# Gate bias of maximum substrate current: limits and scaling

The substrate current of a long-channel transistor has a maximum as the gate voltage rises at fixed drain voltage. More gate drive supplies more carriers, but it also raises the saturation voltage and weakens the field near the drain. Balancing the two effects gives a closed formula for the bias of the maximum. Its limits show which parameters set this bias, and a thick-oxide model transistor at 12 V shows where those limits can be used.

## Premises and conventions

Take an n-channel transistor with grounded source and substrate. Write $V=V_{DS}$ for the drain voltage and $u=V_{GS}-V_T$ for the gate overdrive. The threshold $V_T$ is constant, and the substrate current is counted as positive.

**Drain current.** In the gradual-channel model with constant mobility, the current at a drain-end channel voltage $V_c$ is $K(uV_c-V_c^2/2)$. It peaks at $V_c=u$, so

$$V_{D\mathrm{sat}}=u,\qquad I_D=\frac{Ku^2}{2} .$$

For $0<u<V$ the transistor is saturated, and $I_D$ is taken as independent of $V$. The excess voltage $V-u$ drops in a pinch-off region next to the drain.

**Drain field.** Let this region conduct in a slab of depth $x_j$ under an oxide of thickness $t$, with relative permittivities $\varepsilon_s$ and $\varepsilon_{ox}$. Let $\varphi(y)$ be the channel potential above $V_{D\mathrm{sat}}$, with $y=0$ at the drain and $y<0$ towards the source. Assume that the charge per area in the slab keeps its value from the saturation point, that $\varphi$ is uniform over the depth, and that no flux leaves through the bottom. Gauss's law then balances the change of lateral flux against the change of oxide flux:

$$\varepsilon_s x_j\frac{d^2\varphi}{dy^2}=\varepsilon_{ox}\frac{\varphi}{t},
\qquad l=\sqrt{\frac{\varepsilon_s}{\varepsilon_{ox}}\,t\,x_j}.$$

In a channel long compared with $l$, the solution that vanishes towards the source is $\varphi=(V-u)e^{y/l}$. The field magnitude is $E=\varphi/l$, with its maximum $E_m=(V-u)/l$ at the drain.

**Ionisation.** In the local-field model a carrier creates $\alpha=Ae^{-B/E}$ pairs per unit length, where $E$ is the field at the same point. Count the pairs made by the primary current $I_D$, and let every hole so created reach the substrate.

## From the field to the substrate current

Set $y=-sl$ and define $b=Bl$ and $x=b/(V-u)=B/E_m$. Integration over the pinch-off region gives

$$\frac{I_{sub}}{I_D}=Al\int_0^\infty e^{-xe^s}\,ds=Al\,E_1(x),
\qquad E_1(x)=\int_x^\infty\frac{e^{-z}}{z}\,dz .$$

To see when this simplifies, put $z=x(1+s)$:

$$E_1(x)=e^{-x}G(x),\qquad G(x)=\int_0^\infty\frac{e^{-xs}}{1+s}\,ds .$$

Since $1/(1+s)<1$ for $s>0$, $G<1/x$. The weight $xe^{-xs}$ has mean $1/x$, and $1/(1+s)$ is convex, so Jensen's inequality gives $G>1/(1+x)$. Thus

$$\frac{1}{1+x}<G(x)<\frac1x .$$

For $x\gg1$ the two bounds merge. Replacing $G$ by $1/x$ gives the usual compact current law

$$I_{sub}=\frac{A}{B}\,(V-u)\,I_D\,\exp\!\left(-\frac{b}{V-u}\right).$$

It exceeds the integral by a factor smaller than $1+1/x$. Below, "compact law" means this expression and "integral law" means the one with $E_1$.

## The bias of the maximum

With $I_D\propto u^2$, setting the logarithmic derivative of the compact law to zero gives

$$\frac{2}{u}-\frac{1}{V-u}-\frac{b}{(V-u)^2}=0 .$$

The first term is the gain in drain current. The other two are the losses from the prefactor and from the exponential. Multiplication by $u(V-u)^2$ gives

$$3{u}^2-(5{V}+b)u+2{V}^2=0 .$$

The left side is positive at $u=0$ and has the negative value $-bV$ at $u=V$. One root therefore lies between $0$ and $V$, and the other lies above $V$. The derivative changes from positive to negative at the lower root, which is the maximum:

$$\boxed{u_p=\frac{5{V}+b-\sqrt{(5{V}+b)^2-24{V}^2}}{6}}$$

The gate voltage is $V_{GS}=V_T+u_p$. Multiplying numerator and denominator by the conjugate gives an equivalent form without a difference of nearly equal terms at large $b$:

$$u_p=\frac{4{V}^2}{5{V}+b+\sqrt{(5{V}+b)^2-24{V}^2}} .$$

## Dimensional analysis

The factors $K$ and $A$ multiply the whole current and cannot move its maximum. The remaining quantities are $u_p$, $V$, $B$ and $l$. They contain two independent dimensions, voltage and length, so there are two dimensionless groups:

$$v=\frac{u_p}{V},\qquad \beta=\frac{Bl}{V}=\frac bV,\qquad v=f(\beta).$$

The closed formula supplies the function:

$$f(\beta)=\frac{5+\beta-\sqrt{\beta^2+10\beta+1}}{6}.$$

This yields a similarity rule. If $V$, $t$ and $x_j$ are all divided by $k$ at fixed $B$ and fixed permittivities, $l$ is divided by $k$, $\beta$ stays constant, and $u_p$ is divided by $k$. The threshold is added afterwards, so $V_{GS}$ follows the same rule if $V_T$ is also divided by $k$.

If the drain voltage alone changes, $\beta$ changes too. Implicit differentiation of $3v^2-(5+\beta)v+2=0$ gives the local exponents

$$\frac{\partial\ln u_p}{\partial\ln b}=-\frac{\beta}{\sqrt{\beta^2+10\beta+1}},\qquad
n=\frac{\partial\ln u_p}{\partial\ln V}=1+\frac{\beta}{\sqrt{\beta^2+10\beta+1}} .$$

The exponent $n$ runs from one at small $\beta$ to two at large $\beta$. Since $b\propto B\sqrt{t\,x_j}$, the exponent for $B$ is $1-n$, and those for $t$ and $x_j$ are each $(1-n)/2$.

## Large $b$ or small drain voltage

For $\beta\gg1$, expand the conjugate form in $1/\beta$:

$$u_p=\frac{2{V}^2}{b}\left(1-\frac{5{V}}{b}+\frac{c\,V^2}{b^2}+\dots\right),$$

with $c=$ 31.

The leading term is the balance $2/u=b/V^2$: the quadratic gain in drain current meets the exponential loss while $u$ is still small compared with $V$.

The quadratic equation also gives the error of this leading term without a series. Dividing it by $\beta v$ yields

$$\frac{2{V}^2/b}{u_p}=1+\frac{5-3v}{\beta}.$$

Because $v<1$, the leading term is too high at every finite $\beta$. Keeping the combination $5{V}+b$ intact gives a better estimate $u_a$:

$$u_a=\frac{2{V}^2}{5{V}+b},\qquad
\frac{u_a}{u_p}=\frac{2}{2+3v^2}.$$

This estimate is too low, with a relative error of order $v^2$.

**Does the compact prefactor spoil the correction?** Use $E_1'(x)=-e^{-x}/x$ to maximise the integral law. The condition is

$$\frac{2(1-v)}v=\frac1{G(x)},\qquad x=\frac{\beta}{1-v}.$$

The compact law has $1+x$ on the right instead. Repeated integration by parts gives $G=1/x-1/x^2+2/x^3-\dots$, hence $1/G=x+1-1/x+\dots$. The two conditions agree through the constant term. Solving the integral condition order by order gives

$$u_p^{int}=\frac{2{V}^2}{b}\left(1-\frac{5{V}}{b}+\frac{c'\,V^2}{b^2}+\dots\right),$$

with $c'=$ 32.

The correction $-5{V}/b$ therefore belongs to both laws. The approximation of the integral first enters in the next coefficient.

## Small $b$ or large drain voltage

For $\beta\ll1$, the closed formula expands as

$$u_p=\frac{2{V}}{3}-\frac{2{b}}{3}+\frac{2{b}^2}{V}+\dots$$

At $b=0$ the exponential disappears, and $2{V}/3$ is the maximum of $u^2(V-u)$. This is a limit of the compact law, whose derivation required $x\gg1$. At its maximum, $x=2/v-3$. Thus $x=1$ corresponds to $v=1/2$ and $\beta=1/2$, and for $\beta<1/2$ the compact law is used at $x<1$.

The integral law has a different limit. Solving its condition for $v$ and $\beta$ with $x$ as parameter gives

$$v=\frac{2{G}}{1+2{G}},\qquad \beta=\frac{x}{1+2{G}}.$$

As $x\to0$, $G$ grows as $\ln(1/x)$. Then $\beta\to0$ and $v\to1$, with

$$2\left(1-\frac{u_p^{int}}{V}\right)\ln\frac{V}{b}\to1 .$$

The maximum of the integral law approaches $u=V$ logarithmically, whereas the closed formula stops at $2{V}/3$. The bound $1/G<1+x$ fixes the sign of the difference at every $\beta$: at the compact maximum, the integral law is still rising. Its maximum lies at a higher gate bias.

## Regimes parameter by parameter

The table applies to the closed formula, with all other parameters fixed.

| Parameter | Small value | Large value |
|---|---|---|
| $V$ | $2{V}^2/b-10{V}^3/b^2$ | $2{V}/3-2{b}/3$ |
| $B$ or $l$ | $2{V}/3-2{b}/3$ | $2{V}^2/b-10{V}^3/b^2$, with $b=Bl$ |
| $t$ or $x_j$ | $2{V}/3$, lowered in proportion to the square root | $2{V}^2/b$, falling as the inverse square root |
| $K$ or $A$ | no effect | no effect |
| $V_T$ | shifts $V_{GS}$ one for one | shifts $V_{GS}$ one for one |

For $t$ and $x_j$, the first corrections follow by inserting $b=B\sqrt{\varepsilon_s t x_j/\varepsilon_{ox}}$ in the row for $B$ or $l$.

## Where the crossovers lie

Three criteria locate the change of regime.

1. **Crossing of the leading terms.** Equating $2{V}/3$ and $2{V}^2/b$ gives $\beta=3$, or $V=b/3$.
2. **Midpoint of the exponent.** Setting $n=3/2$ gives $3\beta^2-10\beta-1=0$, so $\beta=(5+2\sqrt7)/3=$ 3.43.
3. **Convergence of the series.** The square root in $f$ vanishes at $\beta=-(5-2\sqrt6)$ and at $\beta=-(5+2\sqrt6)$. The small-$\beta$ series converges for $0\le\beta<5-2\sqrt6=$ 0.101, and the large-$\beta$ series for $\beta>5+2\sqrt6=$ 9.90. Between these values neither series converges, however many terms are added.

An accuracy target gives practical borders. Let a leading term exceed $u_p$ by the fraction $\delta$. Inserting this condition in the quadratic equation gives

$$\beta_{low}=\frac{\delta(1+3\delta)}{1+\delta},\qquad
\beta_{high}=\frac{5+\sqrt{25-24\delta/(1+\delta)}}{2\delta}.$$

For $\delta=$ 0.1, the term $2{V}/3$ meets the target below $\beta=$ 0.118, and the term $2{V}^2/b$ meets it above $\beta=$ 48.9. The crossover is wide because the leading corrections are $-\beta$ on one side and $-5/\beta$ on the other, relative to the leading terms.

The closed formula runs below both leading terms and bends gradually from one to the other in this plot of $v=u_p/V$ against $\beta$, which needs no other parameter. Where the leading terms cross, at $\beta=3$, both give $v=2/3$, but the closed formula gives only 0.279.

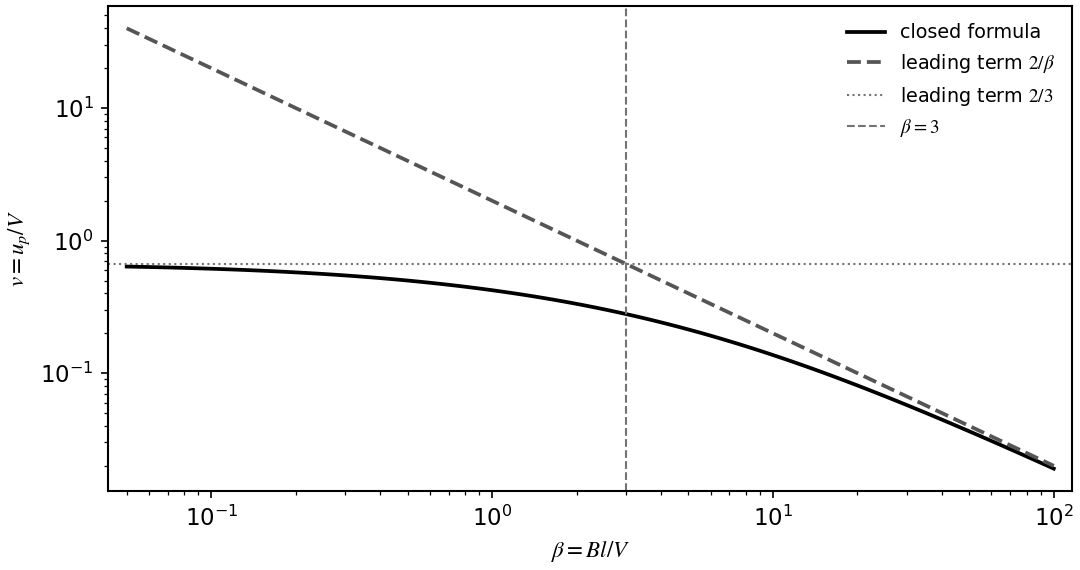

## Thick-oxide model transistor at 12 V

The following parameters are assumed for a model system:

- oxide thickness $t=$ 30 nm and conducting depth $x_j=$ 250 nm;
- relative permittivities $\varepsilon_s=$ 12 and $\varepsilon_{ox}=$ 4;
- ionisation field $B=$ 2 × 10⁶ V/cm;
- threshold voltage $V_T=$ 1 V.

They give $l=$ 150 nm, $b=$ 30 V and $\beta=$ 2.50. The closed formula then yields

- overdrive at the maximum: $u_p=$ 3.64 V;
- gate voltage at the maximum: $V_{GS}=$ 4.64 V;
- peak field: $E_m=$ 5.57 × 10⁵ V/cm;
- field ratio: $x=B/E_m=$ 3.59.

The integral law places the maximum at $u=$ 3.72 V, which is 2.04 percent higher.

The leading terms cross at $V=b/3=$ 10 V, and $\beta$ lies in the gap where neither series converges. The next table shows what a simplified bias would cost. Its last column is the compact-law current at the estimated bias, divided by the current at $u_p$.

| Estimate | $u$ (V) | Relative substrate current |
|---|---|---|
| $2{V}^2/b$ | 9.60 | 2.69 × 10⁻⁴ |
| $2{V}/3$ | 8 | 0.0462 |
| $2{V}^2/(5{V}+b)$ | 3.20 | 0.973 |
| closed formula | 3.64 | 1 |

A stress test biased at $2{V}^2/b$ would miss the maximum of this model transistor. The estimate with $5{V}+b$ retains most of the current, because it keeps the correction that the leading term drops.

Changing the drain voltage at fixed geometry moves the model through the crossover:

| $V$ (V) | $\beta$ | $u_p$, closed (V) | $u_p$, integral (V) | Exponent $n$ |
|---|---|---|---|---|
| 3 | 10 | 0.411 | 0.413 | 1.71 |
| 6 | 5 | 1.28 | 1.30 | 1.57 |
| 12 | 2.50 | 3.64 | 3.72 | 1.44 |
| 24 | 1.25 | 9.48 | 9.82 | 1.32 |

The similarity rule separates two ways of halving the drain voltage. At fixed geometry, the overdrive at the maximum falls from 3.64 V to 1.28 V. If $t$ and $x_j$ are halved as well, it falls to 1.82 V.

The exponents also convert a process variation into a bias shift. To first order, a relative increase of 0.1 in oxide thickness changes $u_p$ by −80.2 mV at fixed $V_T$. The same relative increase in drain voltage changes it by 525 mV. Within this model, the gate bias for maximum substrate current must therefore be recalculated whenever the stress voltage changes.